# Mask error factor of a dense alternating phase-shifting grating

I want to know how the printed space width $s$ responds when every clear space on an alternating phase-shifting grating carries the same width error. With the two first diffraction orders forming the image and a fixed intensity threshold defining the edge, I derive

$$
M\equiv\frac{ds}{dw}=\cot\frac{\pi s}{2p}\,\cot\frac{\pi w}{2p}.
$$

## Conventions and premises

All lengths are at wafer scale: a length on the mask is divided by the reduction ratio $R$ of the lens before it enters a formula. The symbols are:

- $p$, the distance between the centres of neighbouring clear spaces. Neighbouring spaces have opposite phase, so the amplitude transmission repeats after $2p$.
- $w$, the width of each clear space on the mask, with $0<w<p$.
- $s$, the width of each printed space, meaning the region where the intensity exceeds the threshold, with $0<s<p$.

I abbreviate

$$
a=\frac{\pi w}{2p},\qquad b=\frac{\pi s}{2p},
$$

so that both angles lie between $0$ and $\pi/2$, and their sines, cosines and cotangents are positive.

The premises are these.

1. **Thin mask.** The mask multiplies the incident wave by a transmission $t(x)$. It is $+1$ in one set of spaces, $-1$ in the other set, and $0$ under the opaque lines.
2. **Equal errors.** All spaces have the same width $w$ and keep it in common when it changes. Their centres, and hence $p$, stay fixed.
3. **Two collected orders.** The lens passes orders $+1$ and $-1$ with transfer factor 1 and blocks all odd orders of higher magnitude. It is in focus and free of aberrations.
4. **Scalar image.** The amplitudes of the two orders add as scalars.
5. **Fixed threshold.** The edge of a printed space lies where the intensity equals $I_t$. Neither $I_t$ nor the exposure dose changes with $w$.

Intensity is normalised so that a large clear area of the mask gives 1.

## Step 1: the diffraction orders

I put $x=0$ at the centre of a space with transmission $+1$. The neighbouring space, centred at $x=p$, then has transmission $-1$. With period $2p$ the Fourier series is

$$
t(x)=\sum_{n} c_n\,e^{i\pi n x/p},\qquad
c_n=\frac{1}{2p}\int_{\text{one period}}t(x)\,e^{-i\pi n x/p}\,dx .
$$

The space at the origin contributes, for $n\neq0$,

$$
\frac{1}{2p}\int_{-w/2}^{w/2}e^{-i\pi n x/p}\,dx=\frac{1}{\pi n}\sin\frac{\pi n w}{2p}.
$$

The space at $x=p$ has the same shape. Its shift multiplies the integral by $e^{-i\pi n}=(-1)^n$, and its transmission supplies a further factor $-1$. The sum is

$$
c_n=\frac{1-(-1)^n}{\pi n}\,\sin\frac{\pi n w}{2p}\qquad(n\neq 0).
$$

Every even order with $n\neq0$ vanishes. For $n=0$ the two spaces contribute $w/(2p)$ and $-w/(2p)$, so $c_0=0$ as well. The first orders are

$$
c_{1}=c_{-1}=\frac{2}{\pi}\sin\frac{\pi w}{2p}=\frac{2}{\pi}\sin a .
$$

Premise 2 matters here. If the two sets of spaces had different widths $w_0$ and $w_\pi$, the same integral would give $c_0=(w_0-w_\pi)/(2p)$. Under normal illumination this order travels along the axis and enters the pupil, so it would interfere with the two first orders. A common error keeps $w_0=w_\pi$, and the zero order remains absent at every value of $w$.

## Step 2: the image

For a plane wave at normal incidence, premises 3 and 4 give the image amplitude

$$
A(x)=c_1e^{i\pi x/p}+c_{-1}e^{-i\pi x/p}=2c_1\cos\frac{\pi x}{p}.
$$

The intensity is therefore

$$
I(x)=|A(x)|^2=\frac{16}{\pi^2}\,\sin^2\frac{\pi w}{2p}\;\cos^2\frac{\pi x}{p}.
$$

The amplitude has period $2p$, while the intensity has period $p$. Each clear space, whichever its phase, thus produces one bright fringe, and all the fringes are alike. Between them, at $x=p/2$ and its repetitions, the intensity is zero.

The dependence on $w$ sits entirely in the prefactor. A common mask error rescales the fringes and leaves their shape and position unchanged.

## Step 3: a source of finite size

The same image results from an incoherent source of finite size, provided each source point satisfies premise 3. Let a source point illuminate the mask with a tilted plane wave whose spatial frequency along $x$ is $g$. By premise 1 the transmitted wave is $t(x)e^{2\pi i g x}$, apart from a phase factor in the direction along the lines. Its orders have the same coefficients $c_n$ as before. The image amplitude becomes

$$
A_g(x)=e^{2\pi i g x}\,2c_1\cos\frac{\pi x}{p},
$$

and the tilt factor has modulus 1. Every source point gives the same $I(x)$, so their weighted average, with weights that sum to 1, is also $I(x)$.

For a circular pupil of numerical aperture $\mathrm{NA}$ and a centred circular source of relative radius $\sigma$, I can state sufficient conditions. In direction-sine units at wavelength $\lambda$, the first orders of an axial source point lie at distance $\lambda/(2p)$ from the pupil centre. A source point displaces them by at most $\sigma\,\mathrm{NA}$. By the triangle inequality both first orders pass for all source points if

$$
\frac{\lambda}{2p}+\sigma\,\mathrm{NA}<\mathrm{NA}.
$$

The third orders start at distance $3\lambda/(2p)$ and come no closer to the centre than $3\lambda/(2p)-\sigma\,\mathrm{NA}$. They are blocked for all source points if

$$
\frac{3\lambda}{2p}-\sigma\,\mathrm{NA}>\mathrm{NA}.
$$

Odd orders of still higher magnitude start farther out and are then blocked too. The even orders have zero amplitude, so they require no condition.

## Step 4: the edge equation

The fringe centred at $x=0$ falls monotonically from its peak to zero as $|x|$ grows from $0$ to $p/2$. A threshold between zero and the peak is therefore crossed once on each side, at $x=\pm s/2$. Inserting $x=s/2$ gives

$$
I_t=\frac{16}{\pi^2}\,\sin^2 a\,\cos^2 b .
$$

Both trigonometric factors are positive, so I can take the positive root:

$$
\sin\frac{\pi w}{2p}\,\cos\frac{\pi s}{2p}=\kappa,\qquad \kappa\equiv\frac{\pi\sqrt{I_t}}{4}.
$$

By premise 5, $\kappa$ is a constant. A printed space exists when $0<\kappa<\sin a$. Since $\sin a$ increases with $w$ on $0<w<p$, this condition selects the interval

$$
\frac{2p}{\pi}\arcsin\kappa<w<p .
$$

## Step 5: the mask error factor

I differentiate the edge equation with respect to $w$, treating $s$ as a function of $w$ and holding $p$ and $\kappa$ fixed:

$$
\frac{\pi}{2p}\cos a\,\cos b-\frac{\pi}{2p}\sin a\,\sin b\,\frac{ds}{dw}=0 .
$$

The coefficient of $ds/dw$ is nonzero because both sines are positive. Division gives

$$
\boxed{\,M=\frac{ds}{dw}=\frac{\cos a\,\cos b}{\sin a\,\sin b}
=\cot\frac{\pi s}{2p}\,\cot\frac{\pi w}{2p}\,}
$$

I can confirm the sign and the factors from the explicit solution. With $u=\kappa/\sin a$,

$$
s(w)=\frac{2p}{\pi}\arccos u,\qquad
\frac{du}{dw}=-\frac{\pi}{2p}\,u\cot a .
$$

The derivative of $\arccos u$ with respect to $u$ is $-1/\sqrt{1-u^2}$, so

$$
\frac{ds}{dw}=\frac{u\cot a}{\sqrt{1-u^2}} .
$$

Because $u=\cos b$ and $\sqrt{1-u^2}=\sin b$, this is again $\cot a\cot b$.

The factor is positive: wider mask spaces print wider spaces. The wavelength, the numerical aperture and the source radius do not appear in it. Within the premises they decide whether the two first orders alone form the image, and the factor then depends on $w/p$ and $s/p$.

If the error is quoted at mask scale, with $W=Rw$, the chain rule gives

$$
\frac{ds}{dW}=\frac{M}{R}.
$$

## Step 6: the error as a change of dose

The prefactor found in Step 2 lets me split $M$ into a mask part and an edge part. A small common width error changes the intensity everywhere by the relative amount

$$
\frac{dI}{I}=2\,\frac{d(\sin a)}{\sin a}=\frac{\pi}{p}\cot\frac{\pi w}{2p}\,dw .
$$

This has the same effect on the image as a relative dose change $dE/E$ of equal size. To find the response to dose, I hold $w$ fixed and multiply the intensity by $E$, with $E=1$ initially. The edge equation becomes $E\sin^2a\cos^2b=\kappa^2$. Its logarithmic differential is

$$
\frac{dE}{E}-2\tan b\,db=0 .
$$

Since $ds=(2p/\pi)\,db$, I obtain

$$
\frac{ds}{d\ln E}=\frac{p}{\pi}\cot\frac{\pi s}{2p}.
$$

The product of the dose equivalent per unit width error and this dose response is

$$
\frac{\pi}{p}\cot a\;\frac{p}{\pi}\cot b=\cot a\cot b=M .
$$

Each cotangent thus has its own role. The one containing $w$ measures how strongly the mask error changes the brightness. The one containing $s$ measures how far the edge moves when the brightness changes. Both decrease as their arguments grow, so $M$ falls when $s$ is increased at fixed $w$ by lowering the ratio of threshold to dose. It also falls when $w$ is increased at fixed $s$, with that ratio readjusted.

## Step 7: where the factor equals one

Subtracting 1 from the result gives

$$
M-1=\frac{\cos a\cos b-\sin a\sin b}{\sin a\sin b}
=\frac{\cos(a+b)}{\sin a\sin b}.
$$

The denominator is positive, and $a+b$ lies between $0$ and $\pi$. The sign is therefore the sign of $\cos(a+b)$, with $a+b=\pi(s+w)/(2p)$:

- $M>1$ for $s+w<p$;
- $M=1$ for $s+w=p$;
- $M<1$ for $s+w>p$.

The symmetric case $s=w=p/2$ lies on the line $s+w=p$ and has $M=1$. There $\kappa=\sin(\pi/4)\cos(\pi/4)=1/2$, so its threshold is $I_t=4/\pi^2$. The other points of the line also have unit factor. On it the printed line width $p-s$ equals the mask space $w$.

## Step 8: finite errors

$M$ is the slope of $s(w)$ at the nominal mask width. For a finite common error $\delta$ I also want the curvature. At fixed threshold $db/da=M$, because $a$ and $b$ carry the same factor $\pi/(2p)$. Differentiating $M=\cot a\cot b$ gives

$$
\frac{dM}{da}=-\frac{\cot b}{\sin^2a}-\frac{\cot a}{\sin^2b}\,M
=-\cot b\left(\frac{1}{\sin^2a}+\frac{\cot^2a}{\sin^2b}\right).
$$

Multiplication by $da/dw=\pi/(2p)$ yields

$$
\frac{d^2s}{dw^2}=-\frac{\pi}{2p}\cot b\left(\frac{1}{\sin^2a}+\frac{\cot^2a}{\sin^2b}\right)\equiv -K .
$$

Here $K>0$, so $s(w)$ is concave on the whole interval found in Step 4. Its tangent lies above the curve. The linear estimate $M\delta$ consequently overstates the gain in printed width for $\delta>0$ and understates the loss for $\delta<0$. To second order,

$$
\Delta s=M\delta-\frac{K}{2}\,\delta^2+O(\delta^3),
$$

while the finite change at fixed threshold is

$$
\Delta s=\frac{2p}{\pi}\arccos\!\left(\frac{\sin\dfrac{\pi w}{2p}\,\cos\dfrac{\pi s}{2p}}{\sin\dfrac{\pi(w+\delta)}{2p}}\right)-s .
$$

## Numerical illustration

I take a model argon fluoride exposure with $p=$ 160 nm, a mask space $w=$ 80 nm and a printed space $s=$ 100 nm. I assume a wavelength of 193 nm, a numerical aperture of 0.85, a relative source radius of 0.25 and a reduction ratio of 4.

First I check the collection of orders. The first orders of an axial source point lie at $\lambda/(2p)=$ 0.603. The source extends this to at most 0.816, which is inside the aperture. The third orders come no closer to the centre than 1.60, which is outside. The two-order premise therefore holds for every source point of this model.

The edge equation fixes the threshold at $I_t=$ 0.250 of the clear-area intensity. The two cotangents are

$$
\cot\frac{\pi w}{2p}=1,\qquad
\cot\frac{\pi s}{2p}=0.668,
$$

and their product is

$$
M=0.668.
$$

The value is below one, in agreement with $s+w=$ 180 nm being larger than $p$.

Each curve of $M$ falls as the mask space $w$ widens. The pitch is held at $p=$ 160 nm and the printed space at $s=$ 60, 80 or 100 nm, with the ratio of threshold to dose readjusted along each curve. The crossing with $M=1$ lies at $w=p-s$, so it moves to narrower mask spaces as the printed space grows.

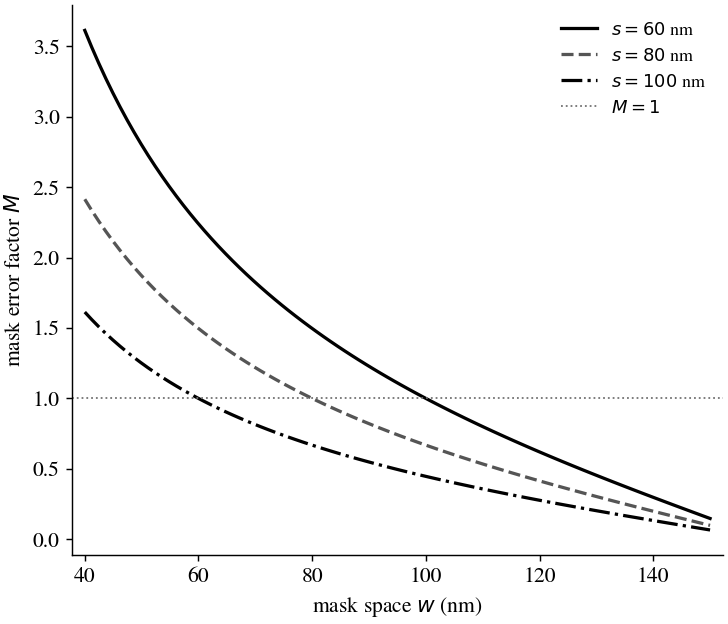

Now let all mask spaces be wrong by $\delta=\pm$ 2 nm at wafer scale, which is $\pm$ 8 nm on the mask itself. With $K=$ 0.0226 nm$^{-1}$ the printed space changes as follows.

| $\delta$ (nm) | $M\delta$ (nm) | second order (nm) | fixed threshold, finite change (nm) |
|---|---|---|---|
| 2.0 | 1.336 | 1.291 | 1.292 |
| -2.0 | -1.336 | -1.382 | -1.383 |

The finite changes show the asymmetry required by concavity: the narrower mask spaces cost more printed width than the wider ones add.

The dose picture gives the same linear change. The positive error acts as a dose increase of 3.93 %, and the response $ds/d\ln E$ is 34.0 nm. Their product is 1.336 nm, equal to $M\delta$.